# Gallium partition beside an antimony-doped layer

**Premises.** Gallium is a mobile, dilute, singly ionized acceptor $A^-$ with uniform lattice chemical potential. Antimony is a fixed, fully ionized donor, with concentration $N_D$ inside a layer of width $w$ and zero outside. Carriers obey Boltzmann statistics with uniform $n_i$, and all species are in equilibrium. The wide undoped side holds gallium at $C_0$, and its potential is my zero. I write $q>0$ and $u=q\psi/kT$.

## Zero flux

With $n=n_0e^{u}$ and $p=p_0e^{-u}$, the gallium flux is

$$J=-D\left(\frac{dC_A}{dx}-C_A\frac{du}{dx}\right)=-\frac{D}{p}\frac{d(pC_A)}{dx}.$$

Setting $J=0$ makes $pC_A$ uniform. Since $np=n_i^2$, $C_A=C_0e^{u}\propto n$: the acceptor accumulates on the n-type side.

## Which groups survive

I have $C_A$, $C_0$, $N_D$, $n_i$, $w$ and $\varepsilon kT/q^2$, whose dimensions are all powers of length. That leaves five dimensionless groups. Poisson's equation reduces them further. Neutrality far outside the layer gives $n_0+C_0=p_0$, hence

$$p_0=\frac{C_0}{2}+\sqrt{\frac{C_0^2}{4}+n_i^2}.$$

Electrons and gallium share the factor $e^u$, so inside the layer

$$L^2u''=\sinh u-d,\qquad L=\sqrt{\frac{\varepsilon kT}{2q^2p_0}},\qquad d=\frac{N_D}{2p_0}.$$

The enrichment $C_A/C_0$ at the layer centre therefore depends on $d$ and $w/L$ alone.

For a wide layer $u''=0$ at the centre. I call the enrichment there $m=C_1/C_0$:

$$m=e^{u_1}=d+\sqrt{1+d^2},\qquad u_1=\operatorname{asinh}d.$$

## Donor concentration

With $\delta=N_D/p_0=2d$, expanding the root gives

- $\delta\ll1$: $m=1+\delta/2+\delta^2/8+\dots$
- $\delta\gg1$: $m=\delta+1/\delta+\dots$

The leading forms $1$ and $\delta$ cross at $N_D=p_0$, where $m=(1+\sqrt5)/2$.

$\delta=N_D/p_0$ is varied along the horizontal axis, and the wide-layer enrichment $m$ is plotted with its leading forms $1$ and $\delta$. The full result lies above both and approaches each on its own side of the crossing. On the logarithmic scale its distance from the larger of the two is greatest at the crossing itself.

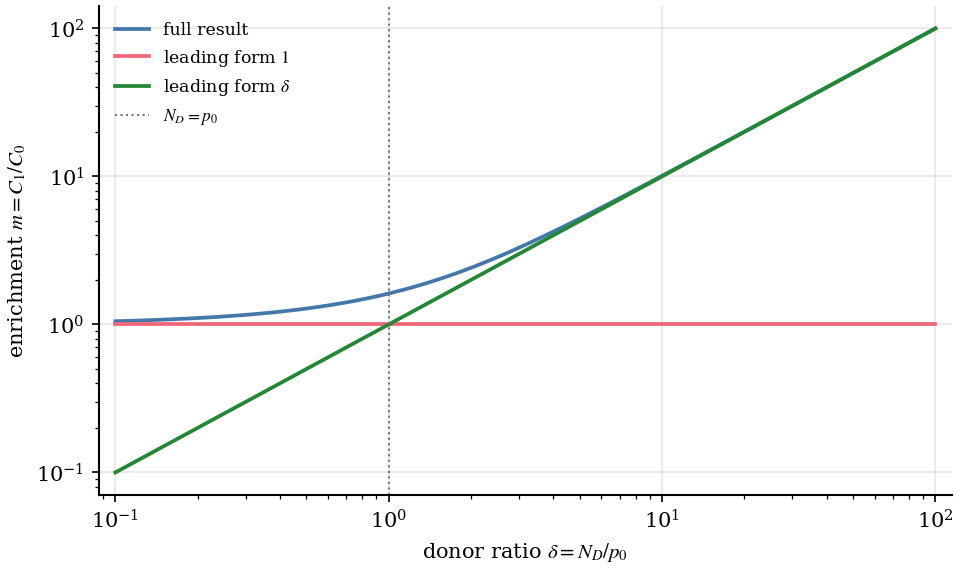

## Gallium and intrinsic concentrations

Both enter through $p_0$:

- $C_0\ll n_i$: $p_0=n_i+C_0/2+\dots$
- $C_0\gg n_i$: $p_0=C_0+n_i^2/C_0+\dots$

These leading forms cross at $C_0=n_i$. Differentiating $u_1$ gives $\partial\ln m/\partial\ln p_0=-\tanh u_1$, so at fixed $N_D$

- small $C_0$: $\ln m=u_i-\dfrac{C_0}{2n_i}\tanh u_i+\dots$, with $u_i=\operatorname{asinh}(N_D/2n_i)$;
- small $n_i$: $\ln m=u_c-\dfrac{n_i^2}{C_0^2}\tanh u_c+\dots$, with $u_c=\operatorname{asinh}(N_D/2C_0)$.

In the opposite limits,

- large $C_0$: $C_1-C_0=N_D/2+N_D^2/(8C_0)+\dots$;
- large $n_i$: $m=1+\dfrac{N_D}{2n_i}+\dfrac{N_D^2-2N_DC_0}{8n_i^2}+\dots$

Between the two crossovers, $n_i\ll C_0\ll N_D$, the layer fills until gallium nearly compensates the antimony:

$$\frac{C_1}{N_D}=1-\frac{n_i^2}{C_0^2}+\frac{C_0^2}{N_D^2}+\dots$$

Temperature enters $m$ through $n_i$. At fixed concentrations the potential $\psi_1=(kT/q)u_1$ is proportional to $T$.

## Layer width

For $w\ll L$ at fixed $d$, $u$ is small and $\sinh u\to u$. Matching $u$ and $u'$ to the decaying outer solution gives the centre value

$$u(0)=d\left(1-e^{-w/2L}\right)=d\left(\frac{w}{2L}-\frac{w^2}{8L^2}+\dots\right).$$

For a wide layer I linearize about $u_1$. The centre deficit $u_1-u(0)$ then scales as $e^{-\kappa w/2}$, with $\kappa=\sqrt{\cosh u_1}/L$. The linear thin-layer law reaches $u_1$ at

$$w_\times=2L\,\frac{\operatorname{asinh}d}{d}.$$

At the edge of a wide layer, equating the first integrals of Poisson's equation on both sides gives $u_s=u_1-\tanh(u_1/2)$.

## Numbers at 1100 °C

I assume $n_i=$ 10¹⁹ cm⁻³ and take $N_D=$ 3 × 10¹⁹ cm⁻³ and $w=$ 200 nm. For $\varepsilon/\varepsilon_0$ I assume that the compiled 300 K value for silicon, 11.7 (Ioffe Institute), holds at this temperature. The results belong to this model.

| $C_0$ (cm⁻³) | $p_0$ (cm⁻³) | $m$ | $C_1$ (cm⁻³) |
|---|---|---|---|
| 10¹⁷ | 1.01 × 10¹⁹ | 3.29 | 3.29 × 10¹⁷ |
| 10¹⁸ | 1.05 × 10¹⁹ | 3.17 | 3.17 × 10¹⁸ |
| 10¹⁹ | 1.62 × 10¹⁹ | 2.29 | 2.29 × 10¹⁹ |

For the middle row:

- $\delta=$ 2.85, above the donor crossover, while $C_0$ lies below $n_i$. The two-term large-$\delta$ form gives $m\approx$ 3.20.
- $\psi_1=$ 136 mV.
- $L=$ 1.91 nm and $w_\times=$ 3.08 nm. The exponent $\kappa w/2$ is 69.2, so the centre sits on the wide-layer plateau.
- At the layer edge the enrichment is 1.88, against 3.17 at the centre.